Mean time between synchroniser failures

A flip-flop that samples a signal from another clock domain can be caught near its balance point, where it needs extra time to decide. For data transitions at rate fd, unrelated in phase to a clock at fc, the mean time between failures is

MTBF = exp(tr/τ) / (Tw fc fd).

Here tr is the settling time allowed, τ the resolution time constant and Tw the window parameter. The derivation finds the range of arrival times that leaves the latch undecided at tr, then counts how often a transition falls in it.

Conventions

- Time t = 0 is the sampling instant, when the cross-coupled pair is disconnected from the data and begins to regenerate.
- V1 and V2 are the two node voltages, measured from the balance point, and v = V1 − V2.
- The latch is resolved once |v| reaches a level Vr. A failure means |v| < Vr at t = tr. Either resolved logic value is accepted.
- fd counts every transition, rising or falling. A square wave of frequency f therefore has fd = 2f.
- MTBF is the operating time divided by the expected number of failures in that time.

Premises

P1. The two inverting stages are identical and linear while |v| ≤ Vr. Each has transconductance gm, output conductance go and capacitance C to ground. A capacitance Cm joins the two nodes, and gm > go.

P2. Noise adds a term n(t) to dv/dt. It is independent of the data arrival time and bounded by |n| ≤ nm, with nm τ < Vr. Once |v| has reached Vr, the latch stays resolved through tr.

P3. Let u be the arrival time of a transition minus the arrival time that gives perfect balance at t = 0. For |u| ≤ uL the sampled difference is v(0) = K u for one direction of transition and −K u for the other, with K > 0. For transitions outside this range, and for cycles without a transition, |v(0)| ≥ K uL.

P4. At most one transition per clock cycle influences v(0). Its offset u is uniformly distributed over an interval of length 1/fc that contains the range −uL to uL. This is the meaning of "unrelated in phase".

P5. The linear sampling range is wide enough that K uL ≥ nm τ + Vr exp(−tr/τ).

Step 1. The latch equation

Current balance at the two nodes, without noise, gives

C dV1/dt + Cm d(V1 − V2)/dt = −go V1 − gm V2
C dV2/dt + Cm d(V2 − V1)/dt = −go V2 − gm V1.

Subtract the second line from the first. The coupling capacitance enters twice, and the transconductance term changes sign:

(C + 2Cm) dv/dt = (gm − go) v.

With the noise term restored, this becomes

dv/dt = v/τ + n(t),   τ = (C + 2Cm)/(gm − go).   (1)

Since gm > go, τ is positive and a difference grows. Adding the two node equations instead gives C d(V1 + V2)/dt = −(gm + go)(V1 + V2), so the common part decays and does not enter (1).

Step 2. The condition for failure

Multiply (1) by exp(−t/τ). The left side and the v/τ term combine into a derivative:

d/dt [v exp(−t/τ)] = n(t) exp(−t/τ).

Integrating from 0 to tr gives

v(tr) = exp(tr/τ) [v(0) + η],   η = ∫₀^tr n(t) exp(−t/τ) dt.   (2)

The bound on n gives |η| ≤ nm τ.

If the latch fails, |v| has stayed below Vr up to tr, because a resolved latch stays resolved. Equation (2) then applies throughout, and |v(tr)| < Vr requires

|v(0) + η| < δ,   δ = Vr exp(−tr/τ).   (3)

Conversely, suppose (3) holds. The solution of the linear equation then satisfies |v(tr)| < Vr. It cannot have reached Vr earlier: at |v| = Vr the outward drift Vr/τ exceeds nm, so the solution would have stayed outside. Hence (3) is both necessary and sufficient for failure.

Step 3. From voltage to arrival time

Outside the linear sampling range, P3 and P5 give

|v(0) + η| ≥ K uL − nm τ ≥ δ,

so no failure occurs there. Inside the range, take v(0) = K u. Condition (3) becomes

−(δ + η)/K < u < (δ − η)/K.

Both ends lie within ±uL by P5. The width of the interval is

W = 2δ/K = (2Vr/K) exp(−tr/τ).

Noise moves the interval but leaves its width unchanged. For the opposite direction of transition, v(0) = −K u mirrors the interval and gives the same width. Define

Tw = 2Vr/K,   so that   W = Tw exp(−tr/τ).   (4)

Tw is thus the prefactor of an exponential law. The arrival times that cause failure at tr fill the width W.

Step 4. From one transition to a failure rate

The offset u has the constant probability density fc over one clock period. For any given noise value η, the probability that a transition causes a failure is therefore

p = fc W = Tw fc exp(−tr/τ).   (5)

Because this does not depend on η, averaging over the noise leaves it unchanged.

In an operating time Θ the expected number of transitions is fd Θ. Each contributes p to the expected number of failures. Expectations add whether or not the events are independent, so

expected failures = fd Θ p = Θ Tw fc fd exp(−tr/τ).

Dividing Θ by this number gives the result:

MTBF = exp(tr/τ) / (Tw fc fd).   (6)

The units agree: Tw fc is a pure number and 1/fd is a time.

Consequences for design

Settling time for a target. Solving (6) for tr gives

tr = τ ln(Tw fc fd MTBF).

At fixed rates, each tenfold increase in MTBF costs an additional settling time τ ln 10.

Choice of time origin. Suppose settling time is counted from a later instant t0, so that tr = t0 + tr′. Equation (6) keeps its form with tr′ in place of tr, provided Tw is replaced by Tw′ = Tw exp(−t0/τ). Values of Tw and tr must therefore refer to the same origin.

Clock frequency. Let a second flip-flop sample the output one clock period later, and let a fixed time ts be taken up by the output path and the setup time. Then tr = 1/fc − ts, and (6) gives

d ln(MTBF) / d ln(fc) = −1 − 1/(fc τ).

The first term comes from more frequent sampling, the second from the shorter settling time.

Numerical illustration: a model flip-flop at 10 MHz

The circuit is the model latch of P1–P5, followed by a second flip-flop that samples its output one clock period later. The operating conditions are fc = 10 MHz and fd = 1 MHz, the latter counted in transitions. All device parameters below are assumed:

- C = 10 pF and Cm = 2.5 pF
- gm = 12 mA/V and go = 2 mA/V
- Vr = 0.2 V and K = 0.1 V/ns
- uL = 1 ns and nm τ = 1 mV
- delay from resolution to the second flip-flop's input: 40 ns
- setup time of the second flip-flop: 20 ns

The time constant and window parameter follow from (1) and (4):

τ = (C + 2Cm)/(gm − go) = 1.50 ns
Tw = 2Vr/K = 4 ns.

The clock period is 100 ns. Subtracting the path delay and the setup time leaves

tr = 40 ns,   tr/τ = 26.7,   exp(tr/τ) = 3.81 × 10¹¹.

The failure window is W = 1.05 × 10⁻²⁰ s wide, and the probability of failure per transition is p = 1.05 × 10⁻¹³. These values satisfy the bounds in P2 and P5. Equation (6) then gives

MTBF = 9.53 × 10⁶ s, or 110 days.

This is the mean time between failures of the model circuit with the assumed parameters.

The MTBF from (6) is plotted on a logarithmic scale against the clock frequency fc, with fd = 1 MHz and the device parameters, path delay and setup time held at the values above. One curve lets the settling time tr = 1/fc − ts shrink as the clock gets faster, while the other holds it at 40 ns. The curves cross at fc = 10 MHz, and the first is far steeper: the lost settling time costs much more than the more frequent sampling.

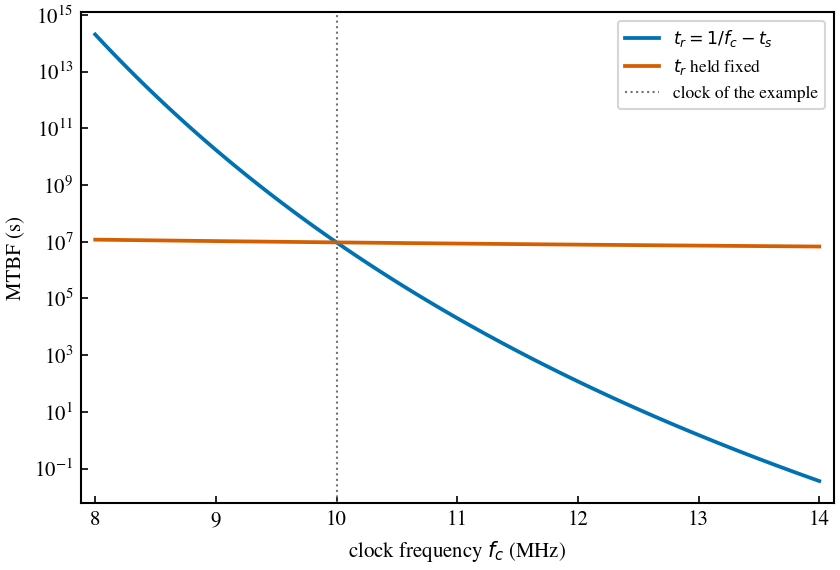

